Appendix: Convective electron inertia and the threshold current for field reversal

A1. Premises and result

During the collapse of a radio-frequency sheath, electrons have to move towards the electrode. If the current is large enough, the electric field near the electrode must change sign to drive them. This appendix derives the threshold current first without convective electron inertia and then with it. The correction is evaluated for a model of an O₂ reactor at 80 Pa and 27.12 MHz.

The x axis points from the electrode into the plasma. The electron density is n(x), with gradient G = dn/dx > 0 at the point considered, and L = n/G is the local gradient length. The premises are as follows.

(a) The point stays quasineutral throughout the cycle, and ions of either sign do not follow the radio frequency. The electron density there is therefore constant in time.
(b) Production and loss of electrons are left out of the local balance.
(c) The electron temperature Te is uniform and constant, so the pressure gradient is k Te G.
(d) Electrons lose momentum to a gas at rest at a constant rate ν.
(e) The electron current density along +x is J = J1 cos θ, with θ = ωt and J1 > 0. It has no steady part.

The symbols e and m are the elementary charge and the electron mass, and u is the electron velocity. The electron flux is Γ = nu = −J/e. Premises (a) and (b) reduce the continuity equation to ∂Γ/∂x = 0, so Γ depends on time alone.

Two abbreviations are used:

Ω = (ν² + ω²)^(1/2),  tan φ = ω/ν with 0 < φ < π/2.

If convective inertia is dropped, the field reverses during part of the cycle when J1 exceeds

J0 = e k Te G/(mΩ).  (1)

A2. Where the assumption enters

The electron momentum balance is

m n (∂u/∂t + u ∂u/∂x + νu) = −e n E − k Te G.  (2)

Since n is constant in time, n ∂u/∂t = dΓ/dt. The drag term is mνΓ. The remaining term on the left is the convective one. With u = Γ/n and uniform Γ it becomes

m n u ∂u/∂x = mΓ ∂(Γ/n)/∂x = −mΓ²G/n².  (3)

Equation (2) then gives the field as

e n E = −k Te G − m(dΓ/dt + νΓ) + mΓ²G/n².  (4)

At zero current E is negative. The field points towards the electrode and pushes electrons into the plasma, which balances the pressure gradient. Reversal means E > 0.

Inserting Γ = −(J1/e) cos θ into the second term of equation (4) gives

−m(dΓ/dt + νΓ) = (mJ1/e)(ν cos θ − ω sin θ) = (mJ1Ω/e) cos(θ + φ).  (5)

This is the force density that drag and local inertia demand in the direction of the electrode. Its peak value is mJ1Ω/e, reached at θ = −φ. If the last term of equation (4) is discarded, E becomes positive near this phase once mJ1Ω/e > k Te G. That is equation (1).

At θ = −φ the flux is Γ = −(J1/e) cos φ, which is negative because cos φ = ν/Ω > 0. The electrons are moving towards the electrode. For a sharp electron edge at position s(t), carrying the same flux, ds/dt = Γ/n(s) < 0. The sheath is therefore collapsing at the phase of peak demand.

The assumption under examination thus enters at one place: the term mΓ²G/n² in equation (4) is set to zero. The density gradient that supplies the pressure force also produces this term. Electrons that carry a uniform flux into a region of lower density must speed up, and the force for this acceleration points towards the electrode. When the electrons move the other way they must slow down, and the required force again points towards the electrode. The term is accordingly even in Γ, and it favours reversal in both half cycles.

A3. The scaled balance

Let j = J1/J0. Dividing equation (4) by k Te G gives

e n E/(k Te G) = −1 + j cos(θ + φ) + δ j² cos²θ,  (6)

with the single new parameter

δ = k Te/(m L² Ω²) = (λ/L)²,  λ = (k Te/m)^(1/2)/Ω.  (7)

The length λ is the distance covered at the speed (k Te/m)^(1/2) in the time 1/Ω. The parameter can also be written δ = m u0²/(k Te), where u0 = J0/(en) is the velocity amplitude at the uncorrected threshold. It compares the directed motion of the electrons with their thermal motion.

For a fixed phase, the right side of equation (6) equals −1 at j = 0 and is a convex function of j. It therefore crosses zero at most once for j > 0, from below. A phase at which the field is reversed remains a phase of reversed field when the current amplitude is raised. The threshold is the smallest j for which the maximum of equation (6) over θ reaches zero.

A4. The first correction

Put ψ = θ + φ. The threshold condition is

max over ψ of [j cos ψ + δ j² cos²(ψ − φ)] = 1.  (8)

For δ = 0 the maximum lies at ψ = 0. A small term added to a function changes its maximum, to first order, by the value of that term at the old position, because the slope of the original function vanishes there. Hence

j + δ j² cos²φ = 1 + O(δ²),  (9)

and the threshold is j = 1 − δ cos²φ + O(δ²). With cos²φ = ν²/Ω² and the original quantities restored,

J_th = [e k Te G/(mΩ)] × [1 − k Te G² ν²/(m n² Ω⁴)].  (10)

Convective inertia lowers the threshold. Equation (1) contains the density through its gradient alone, whereas the correction contains the density itself. At fixed G, Te, ν and ω, the relative correction varies as 1/n².

The factor cos²φ records the phase relation between flux and demand. Drag peaks when the flux peaks, and local inertia peaks when the flux passes through zero. The convective term is proportional to Γ², so it contributes at the phase of peak demand to the extent that drag sets this phase.

The next order shows how the first correction begins to fail. The maximum in equation (8) satisfies

sin ψ = −δ j sin(2ψ − 2φ),

so that ψ = δ j sin 2φ + O(δ²). Substitution into equation (8) gives

j + δ j² cos²φ + (1/2) δ² j³ sin²2φ = 1 + O(δ³).

Solving for j in powers of δ yields

j = 1 − δ cos²φ + 2δ² cos²φ cos 2φ + O(δ³).  (11)

For ν > ω the angle φ is below π/4 and cos 2φ is positive. The second-order term then offsets part of the first correction.

A5. The threshold without expansion

Setting equation (6) to zero at a given phase yields a quadratic equation for j. Wherever a positive root exists, it is

j(θ) = 2/{cos(θ + φ) + [cos²(θ + φ) + 4δ cos²θ]^(1/2)}.  (12)

The full threshold is the minimum of j(θ) over θ. Two limits can be worked out by hand.

Drag limit, ω/ν → 0. Here φ → 0 and the minimum lies at θ = 0. The condition becomes j + δj² = 1, so

j = [(1 + 4δ)^(1/2) − 1]/(2δ) = 1 − δ + 2δ² + O(δ³).

This agrees with equation (11) at φ = 0.

Inertial limit, ν/ω → 0. Here φ → π/2. With X = j cos θ and Y = j sin θ, the zero of equation (6) is the parabola Y = δX² − 1. The threshold is the shortest distance from the origin to this curve, and

j² = X² + Y² = 1 + (1 − 2δ)X² + δ²X⁴.

For δ ≤ 1/2 the minimum is at X = 0, and j = 1. The convective term then leaves the threshold unchanged, since the flux is zero at the phase where reversal sets in. For δ > 1/2 the minimum moves to X² = (2δ − 1)/(2δ²), and j = (4δ − 1)^(1/2)/(2δ).

A6. Size of the correction at 80 Pa and 27.12 MHz

The reactor is represented by a model with these assumed parameters: gas temperature 350 K, electron temperature k Te = 3 eV, electron density n = 10¹⁵ m⁻³ at the point considered, gradient length L = 3 mm, and a rate coefficient for momentum loss K = 5 × 10⁻¹⁴ m³/s. The numbers below belong to this model.

The ideal gas law gives a gas density N = p/(k Tg) = 1.66 × 10²² m⁻³, where Tg is the gas temperature. The momentum-loss rate is ν = KN = 8.28 × 10⁸ s⁻¹, and the angular frequency is ω = 1.70 × 10⁸ s⁻¹. Hence ν exceeds ω, and the model lies on the drag side. The combined rate is Ω = 8.45 × 10⁸ s⁻¹ and the phase angle is φ = 0.203 rad.

Equation (1) gives an uncorrected threshold of J0 = 33.3 A/m². From equation (7), λ = 0.860 mm and δ = 0.0821. The first correction is

δ cos²φ = 0.0787,

which lowers the threshold by 7.87 per cent, to 30.7 A/m². Including the second-order term of equation (11) gives j = 0.9331, and minimising equation (12) gives j = 0.9313. The full threshold is 31.1 A/m². It lies between the first-order and second-order values. The full reduction is 6.87 per cent, so the first correction overstates it in this model.

The gradient length enters as 1/L². With n and the other parameters held fixed, three assumed lengths give the following values.

L (mm) | J0 (A/m²) | δ | j, first order | j, full
2 | 50.0 | 0.185 | 0.823 | 0.866
3 | 33.3 | 0.0821 | 0.921 | 0.931
5 | 20.0 | 0.0296 | 0.972 | 0.973

The shorter the gradient length, the larger the correction and the larger the gap between the last two columns.

The correction also depends on the assumed rate coefficient. Halving K at L = 3 mm changes the first correction from 0.0787 to 0.250, and doubling K changes it to 0.0209.

A7. Dependence on pressure

At fixed Te, L and ω, the first correction can be written

δ cos²φ = [k Te/(m L²)] × [ν/(ν² + ω²)]².  (13)

Since ν² + ω² ≥ 2νω, the last bracket is at most 1/(2ω), and this value is reached at ν = ω. The largest first correction is therefore k Te/(4m L² ω²). It falls off on both sides: at higher pressure because drag reduces the velocity amplitude at threshold, and at lower pressure because the peak demand moves towards the zero of the flux.

With gas temperature, Te, L and K kept at their assumed values, ν = ω occurs at 16.5 Pa. Equation (13) then gives a first correction of 0.505. The minimum of equation (12) for the same parameters is j = 0.666, a reduction of 0.334. The first-order formula overstates the reduction there too, and the difference is larger than at 80 Pa.

The threshold j, in units of J0, is plotted against pressure from the full minimisation of equation (12) and from the first-order formula, with the frequency held at 27.12 MHz, the gas temperature at 350 K, k Te at 3 eV, L at 3 mm and K at 5 × 10⁻¹⁴ m³/s. The two curves approach each other at high pressure, and near ν = ω the first-order curve lies well below the full one. At the low-pressure end the first-order curve climbs back towards 1 while the full threshold stays far below it, so there the formula understates the reduction.

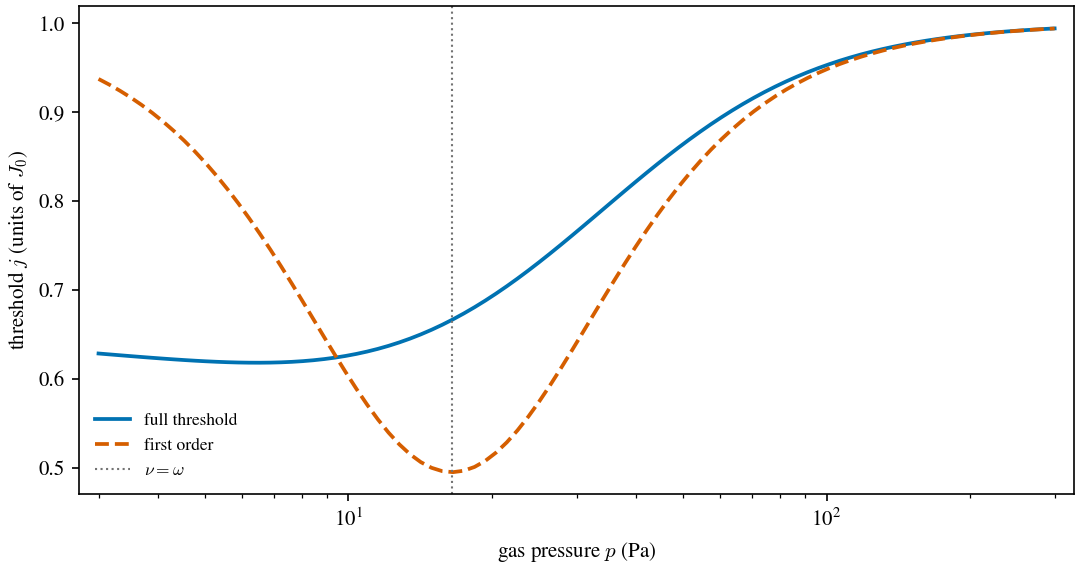

A8. Effect on the duration of reversal

The threshold shifts in proportion to δ, but the duration of reversal near the threshold responds more strongly. Consider J1 = J0, where equation (1) predicts that the field just touches zero. Equation (6) then reads

e n E/(k Te G) = −1 + cos ψ + δ cos²(ψ − φ).

For small δ the reversed interval is short. To leading order its limits follow from −ψ²/2 + δ cos²φ = 0, so ψ = ±(2δ)^(1/2) cos φ. The fraction of the cycle with reversed field is

τ = (2δ)^(1/2) cos φ/π.  (14)

This fraction grows as the square root of the correction. In the model at 80 Pa with L = 3 mm, equation (14) gives τ = 0.126, and the zeros of the complete expression give τ = 0.119. At the current where the theory without convective inertia predicts no interval of reversal, the corrected balance has the field reversed for 11.9 per cent of the cycle.